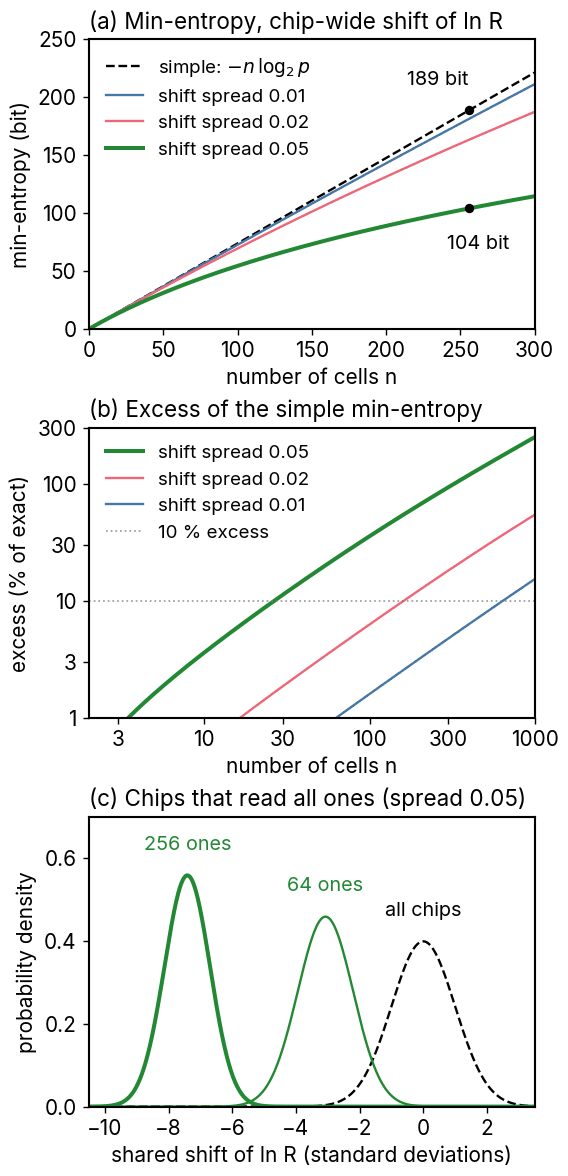

Each cell of a model resistive-memory fingerprint reads 1 if its resistance $R$ lies below a reference, with probability $p=0.6$ averaged over chips. Over all chips, $\ln R$ is normal with standard deviation 0.5. A normal shift of standard deviation $s$, common to all cells of a chip, supplies the fraction $r=(s/0.5)^2=4s^2$ of the variance. How many cells $n$ may a chip have before $H_0=-n\log_2 p$, which treats the cells as independent, overstates the min-entropy by 10%?

**Likeliest string.** Let $t$ be the shift towards low resistance in units of $s$, and $\Phi$ the standard normal distribution function. At fixed $t$ the cells are independent and read 1 with probability

$$P(t)=\Phi\!\left(\frac{z+\sqrt r\,t}{\sqrt{1-r}}\right),\qquad \Phi(z)=p,\quad z=0.2533 .$$

A given string with $k$ ones has probability $\langle P^k(1-P)^{n-k}\rangle$, which is log-convex in $k$. Its maximum is therefore at $k=0$ or $k=n$, and $z>0$ selects all ones. Hence

$$H=H_0-\log_2 G,\qquad G=\langle (P/p)^n\rangle .$$

**Expansion.** With $\lambda=\Phi'(z)/p=0.644$, to second order in $\sqrt r$,

$$\ln\frac{P}{p}\approx\lambda\sqrt r\,t+\tfrac12 r\lambda\left[z-(z+\lambda)t^2\right].$$

The average over $t$ is then Gaussian:

$$\ln G\approx\frac{n^2r\lambda^2}{2(1+\kappa)}+\frac{nr\lambda z}{2}-\tfrac12\ln(1+\kappa),\qquad \kappa=nr\lambda(z+\lambda).$$

The integrand peaks at $t^*=n\sqrt r\,\lambda/(1+\kappa)$. The expansion needs $\sqrt r\,t^*\ll1$, so the control parameter is $nr$; $G$ itself may be huge. For small $nr$, $\ln G\approx n(n-1)r\lambda^2/2$, and the relative excess is

$$\varepsilon=\frac{H_0}{H}-1\approx\frac{(n-1)\,r\lambda^2}{2\ln(1/p)}=1.623\,(n-1)\,s^2 .$$

Setting $\varepsilon=0.1$ gives the range of the simple formula:

$$n-1\lesssim\frac{0.0616}{s^2}.$$

**Test on panel (b).** The curves come from numerical integration of $G$, without the expansion. The bound predicts crossings of the dotted line at $n\approx26$, 155 and 617 for $s=0.05$, 0.02 and 0.01. Drop a vertical from each crossing to the axis: all three agree within reading accuracy.

The lower left tests the factor $n-1$. For one per cent excess at $s=0.05$, a law proportional to $n$ would put the thick green curve on the bottom edge at $n\approx2.5$. The derived law puts it at 3.5, and the tick at 3 separates the two.

The upper right shows where the linear law itself gives out. At $n=1000$ and $s=0.05$, where $nr=10$, it predicts an excess of about 405%, beyond the top of the panel. Follow the green curve to the right edge to see how far it has bent below that. The linear law exaggerates the error there, but $H_0$ is already useless.

**Test on panel (c).** This panel shows which chips supply the all-ones string. For 64 cells at $s=0.05$, the Gaussian formula gives $t^*=3.0$, to be compared with the summit of the thin green curve; low resistance lies to the left. For 256 cells it gives 6.6, and the thick curve's summit lies visibly farther out: with $nr=2.56$, second order no longer suffices.

The same formula exposes a condition on the range. At the 10% limit, $t^*$ is only about 1.4 for $s=0.05$, but about 7 for $s=0.01$. The blue crossing thus relies on a normal distribution of shifts far into its tail. If real shifts are bounded more tightly, the all-ones string gains less and $H_0$ stays good to larger $n$. For the 256-cell case marked in panel (a), limiting the shift to three standard deviations raises the min-entropy from 104 to 137 bits.

**Range for a given array.** Solved for the spread, the bound allows 256 cells to be counted by $-n\log_2p$ within 10% if $s\lesssim0.0155$. In panel (a), that limit falls between the blue and the salmon curve.